\section*{Rinsing a chamber through its release channel: two sites and the general formula}

\subsection*{Premises and the quantity I want}

A MEMS chamber of volume $V$ is closed except for a release channel of length $L$ and cross-section $a$, which opens into the rinse bath. The channel volume is $v=aL$. At $t=0$ one solute fills chamber and channel at the same concentration $c_0$. From then on the bath holds the channel mouth at zero concentration.

I assume diffusion with constant coefficient $D$, no flow, no adsorption and no reaction. The concentration is taken as uniform over each cross-section, which is the slender-feature limit, and I add no end resistance where the channel meets the chamber or the bath.

Let $f(t)$ be the fraction of the initial solute still inside at time $t$. The probability density of the escape time is $-f'(t)$. Since $f$ decays exponentially at late times, integration by parts gives the mean escape time as
\begin{equation}
T=\int_0^\infty t\,[-f'(t)]\,dt=\int_0^\infty f(t)\,dt .
\end{equation}
This is what I call the mean rinse time.

I describe a piece of channel by its diffusive resistance, the concentration difference divided by the amount of solute passing per unit time. A piece of length $\ell$ and area $A$ has resistance $\ell/(DA)$, with the dimension of time per volume. The whole release channel has
\begin{equation}
r=\frac{L}{Da},\qquad rv=\frac{L^2}{D}.
\end{equation}

\subsection*{Two sites}

My smallest model has two well-mixed sites in series. Site 1 has volume $V_1$ and stands for the chamber. Site 2 has volume $V_2$ and stands for the channel. A resistance $R_1$ joins site 1 to site 2, and a resistance $R_2$ joins site 2 to the bath. With concentrations $c_1$ and $c_2$ the balances are
\begin{equation}
V_1\dot c_1=-\frac{c_1-c_2}{R_1},\qquad
V_2\dot c_2=\frac{c_1-c_2}{R_1}-\frac{c_2}{R_2}.
\end{equation}
For the amounts $n_i=V_ic_i$ this reads $\dot n=-Kn$, where
\begin{equation}
K=\begin{pmatrix}
\dfrac{1}{R_1V_1} & -\dfrac{1}{R_1V_2}\\[\medskipamount]
-\dfrac{1}{R_1V_1} & \dfrac{1}{R_1V_2}+\dfrac{1}{R_2V_2}
\end{pmatrix},\qquad
\det K=\frac{1}{R_1R_2V_1V_2}.
\end{equation}
Integrating $\dot n=-Kn$ over all times gives $\int_0^\infty n\,dt=K^{-1}n(0)$, so one inverse settles the mean:
\begin{equation}
K^{-1}=\begin{pmatrix}
V_1(R_1+R_2) & R_2V_1\\
R_2V_2 & R_2V_2
\end{pmatrix}.
\end{equation}
The entry in row $i$ and column $j$ is the mean time spent in site $i$ by solute that started in site $j$. The column sums are therefore the mean escape times from the two starting sites:
\begin{equation}
\tau_1=R_1V_1+R_2(V_1+V_2),\qquad \tau_2=R_2(V_1+V_2).
\end{equation}
A uniform filling puts the fractions $V_1/(V_1+V_2)$ and $V_2/(V_1+V_2)$ into the sites. Averaging $\tau_1$ and $\tau_2$ with these weights, I get
\begin{equation}
T_2=\frac{R_1V_1^2+R_2(V_1+V_2)^2}{V_1+V_2}.
\end{equation}

The squares have a plain origin. Let $U_i$ be the volume behind resistance $R_i$, so that $U_1=V_1$ and $U_2=V_1+V_2$. Solute starting behind $R_i$ pays a mean time $R_iU_i$ for it, and a fraction $U_i/U_2$ of the solute starts there. One factor $U_i$ comes from the cost and the other from the share of solute that pays it.

\subsection*{The continuous feature}

Now let the area be a function $A(z)$, with $z$ measured from the closed bottom at $z=0$ to the mouth at $z=H$. The enclosed volume is $U(z)=\int_0^zA(z')\,dz'$. The concentration obeys
\begin{equation}
A\,\frac{\partial c}{\partial t}=\frac{\partial}{\partial z}\left(DA\,\frac{\partial c}{\partial z}\right),
\end{equation}
with no flux at the bottom, $c(H,t)=0$ and $c(z,0)=c_0$. I integrate over time and write $C(z)=\int_0^\infty c\,dt$. The left side becomes $-c_0A$, because no solute is left at late times. One integration from the bottom gives
\begin{equation}
DA\,\frac{dC}{dz}=-c_0U(z).
\end{equation}
The time integral of the total amount follows by parts. The boundary terms vanish because $U(0)=0$ and $C(H)=0$:
\begin{equation}
\int_0^HAC\,dz=-\int_0^HU\,\frac{dC}{dz}\,dz=c_0\int_0^H\frac{U^2}{DA}\,dz .
\end{equation}
Division by the initial amount $c_0U(H)$ gives the general statement
\begin{equation}
T=\frac{1}{U(H)}\int_0^H\frac{U(z)^2}{D\,A(z)}\,dz .
\end{equation}
For constant $A$ I have $U=Az$, and the integral gives $T=H^2/(3D)$.

To put the two results side by side, I use the accumulated resistance $\rho(z)=\int_0^zdz'/(DA)$ as the coordinate. Then
\begin{equation}
T=\frac{1}{U(H)}\int U^2\,d\rho .
\end{equation}
The two-site result is this integral for a staircase: $U=V_1$ over a stretch $R_1$ of the resistance axis, then $U=V_1+V_2$ over a stretch $R_2$.

The staircase is a limit of area profiles. I build each site as a bulge of area $B$ and length $V_i/B$, and each link as a neck of area $b$ and length $DbR_i$. A bulge has resistance $V_i/(DB^2)$, which vanishes for $B\to\infty$. A neck has volume $Db^2R_i$, which vanishes for $b\to0$. What remains of the integral is $R_1V_1^2+R_2(V_1+V_2)^2$, and what remains of $U(H)$ is $V_1+V_2$. Within the one-dimensional description, the two-site formula and the general statement agree in this limit without a remainder.

\subsection*{The chamber with a real channel volume}

The volume of the release channel is spread along its length. I first lump it at the midpoint, so that $V_1=V$, $V_2=v$ and $R_1=R_2=r/2$. With the volume ratio $\eta=V/v$ the two-site time becomes
\begin{equation}
T_2=\frac{r\left(V^2+Vv+\tfrac12v^2\right)}{V+v}
=\frac{L^2}{D}\left[\eta+\frac{1}{2(1+\eta)}\right].
\end{equation}
For the continuous channel I keep the chamber well mixed. At a distance $s$ from the chamber the enclosed volume is $V+as$, and the general statement gives
\begin{equation}
T=\frac{1}{V+v}\int_0^L\frac{(V+as)^2}{Da}\,ds
=\frac{L^2}{D}\left[\eta+\frac{1}{3(1+\eta)}\right].
\end{equation}
The first term is the same in both. It equals $rV$, the chamber volume times the channel resistance. The second terms differ, and midpoint lumping overestimates the mean by
\begin{equation}
T_2-T=\frac{rv^2}{6(V+v)} .
\end{equation}
At $\eta=0$ the continuous result returns $L^2/(3D)$, the value for a uniform feature, while the single lump gives $L^2/(2D)$.

The mean rinse time in units of $L^2/D$ is plotted against the volume ratio $\eta=V/v$ for the midpoint lump and for the continuous channel, both with a well-mixed chamber, together with the common term $\eta$ alone. The gap between the two models is widest at $\eta=0$ and narrows as the chamber volume grows relative to the channel volume, while both approach the common term from above.

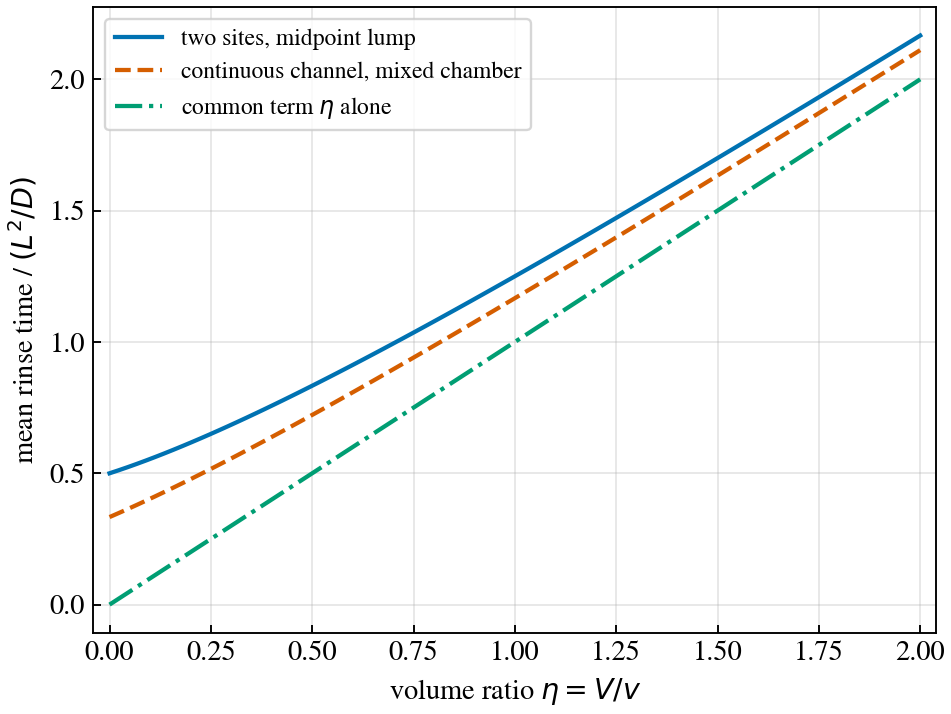

Cutting the channel into $N$ equal pieces, each lumped at its own midpoint, divides the excess by $N^2$. Each piece has resistance $r/N$ and volume $v/N$, so it contributes an excess $(r/N)(v/N)^2/6$ to the integral of $U^2$, and there are $N$ such pieces.

The chamber can also be given its own diffusive resistance. If it has area $B_c$ and length $\ell_c$, its part of the integral is $r_cV^2/3$ with $r_c=\ell_c/(DB_c)$. The full one-dimensional time is then
\begin{equation}
T_{\rm full}=T+\frac{r_cV^2}{3(V+v)} .
\end{equation}

\subsection*{Numbers}

My model chamber has cross-section 400 $\mu$m$^2$ and length 50 $\mu$m. The channel has cross-section 20 $\mu$m$^2$ and length 500 $\mu$m. For the solute I use an assumed diffusion coefficient of 1000 $\mu$m$^2$/s, so all times below belong to this model.

The volumes are $V=$ 20 pL and $v=$ 10 pL. The resistances are $r=$ 25 s/pL for the channel and $r_c=$ 0.125 s/pL for the chamber. The time scale $L^2/D$ is 250 s.

The two-site model with the midpoint lump gives $T_2=$ 541.7 s. The continuous channel with a well-mixed chamber gives $T=$ 527.8 s. The difference of 13.9 s is the excess $rv^2/[6(V+v)]$. Including the resistance inside the chamber raises the continuous result to 528.3 s.

A uniform feature of the same total length would have a mean rinse time $(\ell_c+L)^2/(3D)=$ 100.8 s. The chamber behind the narrow channel takes 5.2 times as long. The length alone therefore does not fix the rinse time, because the volume behind each resistance enters as well.

The channel area is a direct handle. At fixed $V$ and $L$ a wider channel lowers $\eta$, and
\begin{equation}
\frac{dT}{d\eta}=\frac{L^2}{D}\left[1-\frac{1}{3(1+\eta)^2}\right]>0 ,
\end{equation}
so $T$ falls as $a$ grows. Doubling the area halves $\eta$ and brings the mean from 527.8 s to 291.7 s, with the chamber well mixed in both cases.

\subsection*{Two sites with the mean of the continuous channel}

The excess comes from where I put the channel volume, so I look for a better placement. I keep two equal resistances $r/2$ and ask which two steps of $U$ reproduce the continuous integral. Along the channel
\begin{equation}
\int U^2\,d\rho=r\left[\left(V+\tfrac12v\right)^2+\tfrac13\left(\tfrac12v\right)^2\right].
\end{equation}
Two steps at $U_\pm=V+\frac12v\pm\delta$ give $r[(V+\frac12v)^2+\delta^2]$. The two agree for $\delta=v/(2\sqrt3)$. The site volumes are therefore
\begin{equation}
V_1=V+\frac v2\left(1-\frac1{\sqrt3}\right),\qquad V_2=\frac{v}{\sqrt3}.
\end{equation}
The remaining volume $w=\frac12v(1-1/\sqrt3)$ sits directly at the bath, behind no resistance. Its solute leaves at once and adds nothing to the time integral, but it counts in the initial amount. The mean is thus
\begin{equation}
T=\frac{\tfrac r2V_1^2+\tfrac r2(V_1+V_2)^2}{V+v},\qquad V_1+V_2+w=V+v ,
\end{equation}
which equals the continuous result for every $V$ and $v$. In my example $V_1=$ 22.1 pL, $V_2=$ 5.77 pL and $w=$ 2.11 pL.

\subsection*{What the mean leaves open}

The two-site model also gives the whole decay. I return to general $V_1,V_2,R_1,R_2$ and define
\begin{equation}
S=\frac1{R_1V_1}+\frac1{R_1V_2}+\frac1{R_2V_2},\qquad
\Delta=\frac1{R_1R_2V_1V_2},\qquad
g=\frac{1}{R_2(V_1+V_2)} .
\end{equation}
Here $S$ and $\Delta$ are the trace and determinant of $K$, and $g=-f'(0)$ is the initial loss rate. The decay rates are
\begin{equation}
\lambda_\pm=\tfrac12\left(S\pm\sqrt{S^2-4\Delta}\right).
\end{equation}
The conditions $f(0)=1$ and $f'(0)=-g$ fix the weights:
\begin{equation}
f(t)=\frac{\lambda_+-g}{\lambda_+-\lambda_-}\,e^{-\lambda_-t}
+\frac{g-\lambda_-}{\lambda_+-\lambda_-}\,e^{-\lambda_+t}.
\end{equation}
Integration over time gives $T_2=(S-g)/\Delta$, which reduces to the formula with the squares.

Both weights are positive. To see this I evaluate the characteristic polynomial at $g$:
\begin{equation}
g^2-Sg+\Delta=\Delta(1-gT_2)=-\Delta\,\frac{R_1V_1^2}{R_2(V_1+V_2)^2}<0 .
\end{equation}
Hence $g$ lies between two distinct real roots. With positive weights that sum to one, $T_2$ is a weighted average of $1/\lambda_-$ and $1/\lambda_+$, so the slowest time constant $1/\lambda_-$ exceeds the mean.

For the midpoint lump the time constants are 570 s and 54.8 s, and the slow part carries a weight of 0.945. If the rinse must bring the remaining fraction down to 0.01, the two-site decay needs 2593 s. A single exponential with the same mean would reach this fraction after $T_2\ln(1/f)=$ 2494 s, which is too early.

The continuous channel has its own slowest rate. With a well-mixed chamber I try $c\propto\sin[x(1-s/L)]\,e^{-Dx^2t/L^2}$, which vanishes at the bath. The chamber balance $V\,\partial c/\partial t=Da\,\partial c/\partial s$ at $s=0$ requires
\begin{equation}
x\tan x=\frac{v}{V}.
\end{equation}
The smallest positive root is $x=$ 0.653, and the slowest time constant is $L^2/(Dx^2)$. The three descriptions compare as follows.

\begin{center}
\begin{tabular}{lcc}
Model & mean time (s) & slowest time constant (s)\\
\hline
two sites, midpoint lump & 541.7 & 570.2\\
two sites, shifted volumes & 527.8 & 591.3\\
continuous channel, mixed chamber & 527.8 & 585.8
\end{tabular}
\end{center}

The last two rows share the mean and differ in the slowest time constant. Equal mean rinse times therefore do not imply equal decay curves. The integral of $U^2/(DA)$ fixes the mean, and a requirement on the residual fraction needs the decay itself.